# Loss of independence of the two tuning signals in a high-Q L-match

An L-match has two adjustable elements, and the complex reflection coefficient supplies two real readings to set them by. I want to know how distinct the two responses remain when the load resistance is far below the source resistance. I linearise the reflection coefficient about a match, find the angle between the two responses, and then find what this angle does to the recovered tuning errors.

## Premises and conventions

- I work at one frequency with phasors $e^{j\omega t}$. The source has a real internal resistance $R_0$, which is also the reference resistance.
- A lossless shunt element of susceptance $B$ lies across the source terminals. Behind it, a lossless series element leads to the load.
- The load resistance is $R$, with $0<R<R_0$. The symbol $X$ denotes the whole reactance of the series arm: series element plus load reactance.
- The input admittance and reflection coefficient are
$$Y=jB+\frac{1}{R+jX},\qquad \Gamma=\frac{1-R_0Y}{1+R_0Y}.$$
- Errors $dX$ and $dB$ are departures from the matched settings at fixed load. By a tuning signal I mean the change of $\Gamma$ that one of these errors produces.

## 1. The matched state

The match $\Gamma=0$ requires $Y=1/R_0$. The real part of this condition is
$$\frac{R}{R^2+X^2}=\frac1{R_0}\quad\Rightarrow\quad X^2=R(R_0-R).$$
I define
$$q=\sqrt{\frac{R_0}{R}-1},\qquad \theta=\arctan q .$$
Then $X=\pm qR$, so $q=|X|/R$ is the quality factor of the series arm. I take the branch $X=+qR$. The imaginary part of the condition gives
$$B=\frac{X}{R^2+X^2}=\frac{qR}{RR_0}=\frac{q}{R_0}.$$

Writing $Z_0$ for the matched series-arm impedance, I have
$$Z_0=R(1+jq)=\sqrt{RR_0}\,e^{j\theta},$$
because $1+q^2=R_0/R$. It follows that $\cos\theta=\sqrt{R/R_0}$.

## 2. Linear response to the two errors

Let $Y=1/R_0+\delta Y$. Substitution in the definition of $\Gamma$ gives
$$\Gamma=-\frac{R_0\,\delta Y}{2+R_0\,\delta Y}.$$
The two errors contribute
$$\delta Y=j\,dB+\frac1{Z_0+j\,dX}-\frac1{Z_0}
=j\,dB-\frac{j\,dX}{Z_0(Z_0+j\,dX)}.$$

I now assume $|dX|\ll R$ and $R_0|dB|\ll1$. Since $|Z_0|>R$, the first condition lets me replace $Z_0+j\,dX$ by $Z_0$. Using $Z_0^2=RR_0e^{2j\theta}$,
$$R_0\,\delta Y\simeq jR_0\,dB-\frac{j\,dX}{R}e^{-2j\theta}.$$
Both terms are small compared with 1, so the denominator of $\Gamma$ becomes 2 at first order:
$$\boxed{\;\Gamma\simeq\frac{j\,dX}{2R}e^{-2j\theta}-\frac{jR_0\,dB}{2}\;}$$

On the other branch, $X=-qR$ and $B=-q/R_0$, the same steps hold with $\theta$ replaced by $-\theta$.

## 3. Angle between the signals

The series signal lies along $u=je^{-2j\theta}$ and the shunt signal along $v=-j$. Both are unit vectors in the complex $\Gamma$ plane. An error can have either sign, so each signal defines a line, and I measure independence by the acute angle $\psi$ between the lines. For unit vectors,
$$\sin\psi=|\operatorname{Im}(u^*v)|.$$
Here $u^*v=(-je^{2j\theta})(-j)=-e^{2j\theta}$. Therefore
$$\boxed{\;\sin\psi=\sin2\theta=\frac{2\tan\theta}{1+\tan^2\theta}=\frac{2q}{1+q^2}\;}$$

At $q=1$, where $R=R_0/2$, the signals are perpendicular. For $q\ge1$ the acute angle is
$$\psi=\pi-2\theta=2\arctan\frac1q .$$
To expose the high-$q$ behaviour I write
$$\sin\psi=\frac2q\,\frac1{1+1/q^2}.$$
The last factor tends to 1 as $q\to\infty$. Thus $\sin\psi\to2/q$ to leading order, and the two signals become collinear.

The sine of the angle falls steadily from its maximum at $q=1$, and the leading form $2/q$ approaches it from above as $q$ grows. Both are plotted against the quality factor $q$ of the series arm, which alone fixes the angle at match. At $q=1$ the leading form is twice the full result, so it serves only well above this point.

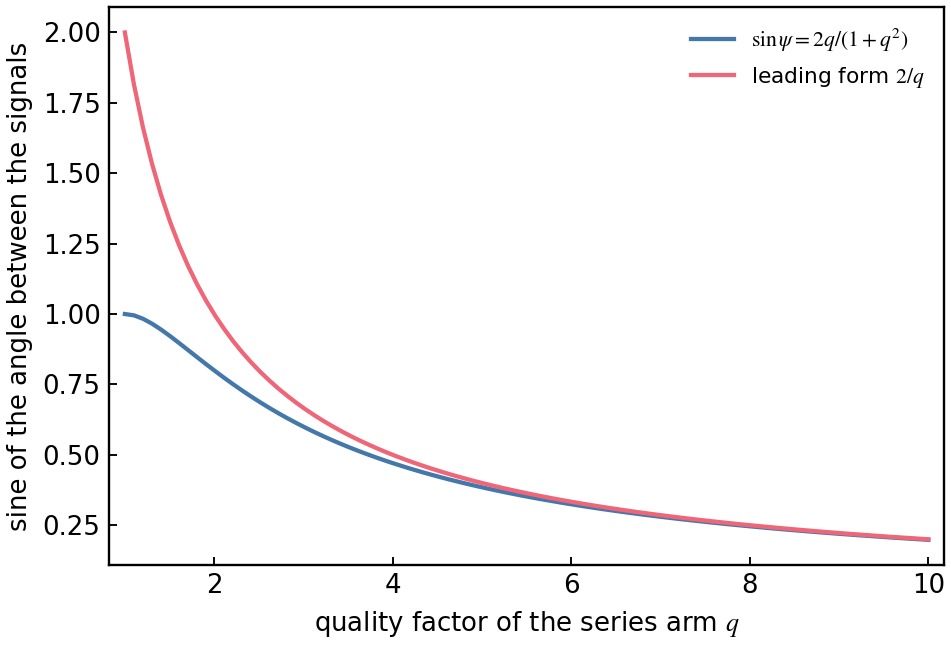

## 4. What collinearity does to the recovered errors

I put both errors on a common dimensionless scale:
$$x=\frac{dX}{2R},\qquad y=\frac{R_0\,dB}{2},\qquad \Gamma=jxe^{-2j\theta}-jy .$$
With this scaling, equal values of $|x|$ and $|y|$ acting alone produce equal $|\Gamma|$. Next I form the sum and difference combinations
$$p=\frac{x+y}{\sqrt2},\qquad m=\frac{x-y}{\sqrt2}.$$
Their inverse is $x=(p+m)/\sqrt2$, $y=(p-m)/\sqrt2$. Substitution gives
$$\Gamma=\frac{jp}{\sqrt2}\left(e^{-2j\theta}-1\right)+\frac{jm}{\sqrt2}\left(e^{-2j\theta}+1\right).$$
I take out $e^{-j\theta}$ from each bracket. The first bracket is $-2je^{-j\theta}\sin\theta$ and the second is $2e^{-j\theta}\cos\theta$, so
$$\Gamma=\sqrt2\,e^{-j\theta}\left(p\sin\theta+jm\cos\theta\right).$$

The combinations $p$ and $m$ therefore produce perpendicular responses, with gains $\sqrt2\sin\theta$ and $\sqrt2\cos\theta$. Their ratio is
$$\frac{\sqrt2\sin\theta}{\sqrt2\cos\theta}=q .$$
For $q>1$ the difference $m$ is the weakly visible combination. Opposite scaled errors in the two tuners partly cancel in $\Gamma$.

Suppose the reading of $\Gamma$ carries an error of magnitude $\varepsilon$. Its component along $je^{-j\theta}$ is divided by $\sqrt2\cos\theta$ when I solve for $m$. If the whole reading error lies in that direction,
$$\delta m=\frac{\varepsilon}{\sqrt2\cos\theta}=\varepsilon\sqrt{\frac{R_0}{2R}},\qquad \delta p=0 .$$
For $q>1$ this is the direction of greatest amplification, because $\cos\theta<\sin\theta$.

Returning to the physical variables, $\delta x=-\delta y=\delta m/\sqrt2$. The false corrections are
$$\delta X=2R\,\delta x=\varepsilon\sqrt{RR_0},\qquad
\delta B=\frac{2\,\delta y}{R_0}=-\frac{\varepsilon}{\sqrt{RR_0}} .$$
Relative to the load resistance, $\delta X/R=\varepsilon\sqrt{R_0/R}$. This ratio grows as $R$ falls.

## 5. Response to a resistance step

The load in my setting changes its resistance by a finite amount, so I treat the step separately from the small tuning errors. The match is initially correct for $R$. Then $R$ becomes $R+\Delta$, while $X$ and $B$ stay fixed. The admittance satisfies
$$R_0Y=1-\frac{R_0\Delta}{Z_0(Z_0+\Delta)},$$
and hence
$$\Gamma=\frac{R_0\Delta}{2Z_0(Z_0+\Delta)-R_0\Delta}.$$
The matched state has $R_0=Z_0Z_0^*/R$. I insert this and cancel $Z_0$:
$$\Gamma=\frac{(1-jq)\Delta}{2R(1+jq)+2\Delta-(1-jq)\Delta}
=\frac{(1-jq)\Delta}{(1+jq)(2R+\Delta)}.$$
Since $(1-jq)/(1+jq)=e^{-2j\theta}$,
$$\Gamma=e^{-2j\theta}\frac{\Delta}{2R+\Delta}.$$

No small-step approximation entered here. The resistance signal is perpendicular to the small series-reactance signal, whose direction is $je^{-2j\theta}$. After the step, the tuners must move to the matched state of the new resistance. The angle $\psi$ for the final approach is then the one calculated with that new resistance.

## 6. Numerical illustration: an SF$_6$ deep silicon etcher

I model the etcher by a load resistance that steps between 2 Ω and 6 Ω at constant load reactance. I assume a source resistance of 50 Ω and a reading error $\varepsilon=$ 0.01 in the direction $je^{-j\theta}$. The results belong to this model circuit.

| Quantity at match | Lower resistance | Higher resistance |
|---|---:|---:|
| $R$ (Ω) | 2 | 6 |
| $q$ | 4.90 | 2.71 |
| $X$ (Ω) | 9.80 | 16.2 |
| $B$ (Ω⁻¹) | 0.0980 | 0.0542 |
| $\sin\psi$ | 0.392 | 0.650 |
| Leading form $2/q$ | 0.408 | 0.739 |
| $\psi$ (degrees) | 23.1 | 40.5 |
| False correction $\delta X$ (Ω) | 0.100 | 0.173 |
| Magnitude of $\delta B$ (Ω⁻¹) | 0.00100 | 5.77 × 10⁻⁴ |
| $\delta X/R$ | 0.0500 | 0.0289 |

If the tuners stay at the settings for the lower resistance when the load steps up, the reflection magnitude is 0.500. The retuning must then carry $X$ and $B$ from the first column to the second.

As a check on the linear inversion, I put the false corrections at the lower resistance into the full expression for $\Gamma$. The resulting magnitude is 0.0100, which agrees with the assumed reading error to within 1 percent.

The step down in resistance narrows the angle between the tuning signals from 40.5 to 23.1 degrees. At the same time, the ratio of the strong to the weak response rises from 2.71 to 4.90. The same reading error therefore leaves a larger relative uncertainty $\delta X/R$ in the lower-resistance state.